An electron crosses from a left wire to a right wire through a single energy level $\varepsilon$, in a model where both wires couple to the level equally strongly. Its probability of getting through at energy $E$ is

$$T=\Gamma_L\Gamma_R\,|G|^2,\qquad G=\frac{1}{ES-H-\Sigma}.$$

Here $H$ and $S$ are the energy and overlap integrals of the level's orbital. $\Sigma$ describes how the wires broaden the level, and $\Gamma_L$ and $\Gamma_R$ measure the coupling to each wire.

Now multiply the orbital by 2. This only changes the bookkeeping, so $T$ must stay the same, provided that all the quantities are converted to the new orbital. The black curve shows that correct result. For the other two curves $H$ and $S$ were converted, but some quantities kept their old values: $\Sigma$ and both $\Gamma$s for the green curve, only the two $\Gamma$s for the purple one.

**Question.** In a new run the orbital is multiplied by 3 instead. Everything is converted correctly except $\Gamma_L$, which keeps its old value. What does the computed curve look like? The grey dots, which mark half of each peak's height, will help you.

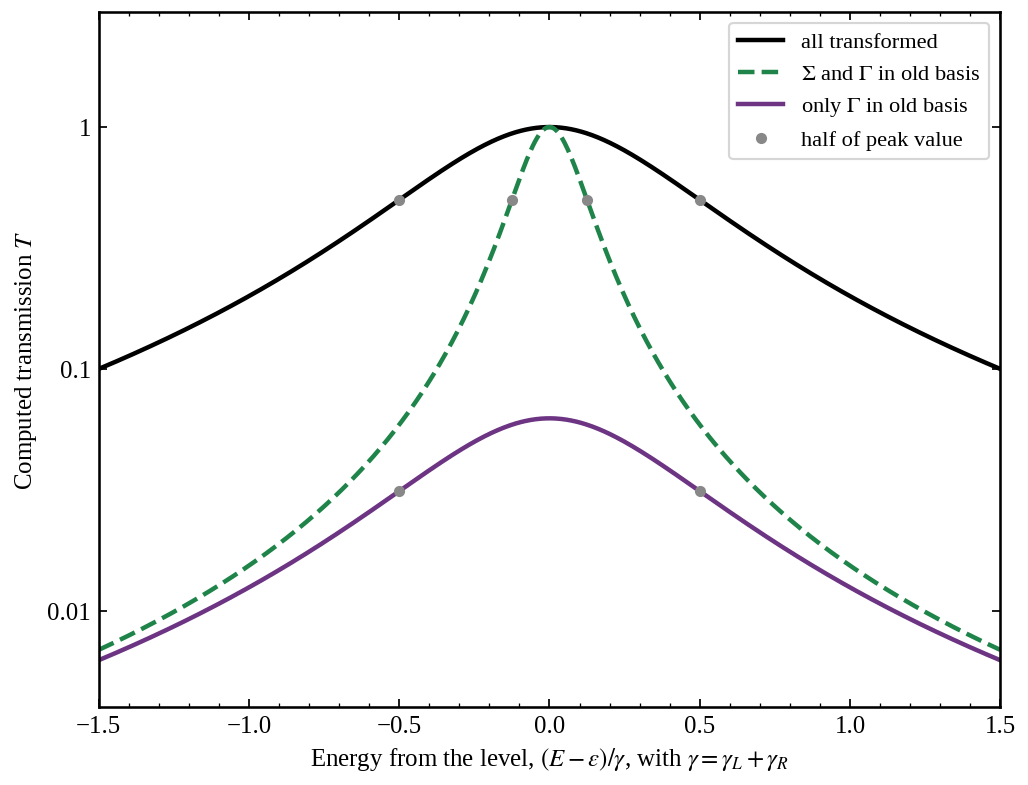

**A.** Peak height 1/3, half-height points at ±0.5

**B.** Peak height 1/9, half-height points at ±0.5

**C.** Peak height 1/81, half-height points at ±0.5

**D.** Peak height 1, half-height points at about ±0.06

**Answer: B.**

Start with the purple curve. It has the same shape as the black one, shifted straight down. On a logarithmic axis, that means division by the same number at every energy. $G$ was converted correctly, so the whole loss comes from the two old $\Gamma$s. They enter $T$ as a product and are equally out of date, so each contributes the square root of the loss. Read the purple peak height, take its square root, and you find close to 1/4 for each $\Gamma$.

Why 4, when the orbital was only doubled? Because the orbital enters each $\Gamma$ twice, just as it enters an overlap integral twice. Multiplying the orbital by $w$ therefore multiplies a correctly converted $\Gamma$ by $w^2$. For $w=3$, one forgotten conversion costs a factor of $3^2=9$. The width stays correct, because it is set by $G$, and nothing in $G$ was forgotten.

**Why not A?** It assumes that each $\Gamma$ grows only as $w$. With $w=2$ and two old $\Gamma$s, the purple peak would then stand at 1/4, well above the 0.1 mark. Check where it is.

**Why not C?** A factor of $1/81=1/3^4$ is the price of forgetting both $\Gamma$s. That would be the purple curve redrawn for $w=3$, but here $\Gamma_R$ was converted.

**Why not D?** This is the green curve's fault, redrawn for $w=3$. There $ES-H$ has grown by $w^2$ while $\Sigma$ has not, so every step away from the level counts $w^2$ times over. The curve is squeezed sideways by that factor, as you can check by comparing the spacing of the green and black curves' grey dots. At the centre $ES-H$ is zero, so there is nothing to magnify and the peak keeps its full height. In the new run $\Sigma$ was converted, so no squeezing occurs.

**A twist.** The wrong curve in B looks entirely respectable. A correct calculation for a level with unequal true couplings $\gamma_L$ and $\gamma_R$ gives a peak height of $4\gamma_L\gamma_R/(\gamma_L+\gamma_R)^2$. With a coupling ratio of about 34 to 1 and the same total coupling, this is also 1/9, and the width is the same too. The curve alone could not tell you whether the level is lopsided or a conversion was forgotten. Changing $w$ and running again would: a real peak stays put, while the faulty one moves as $1/w^2$.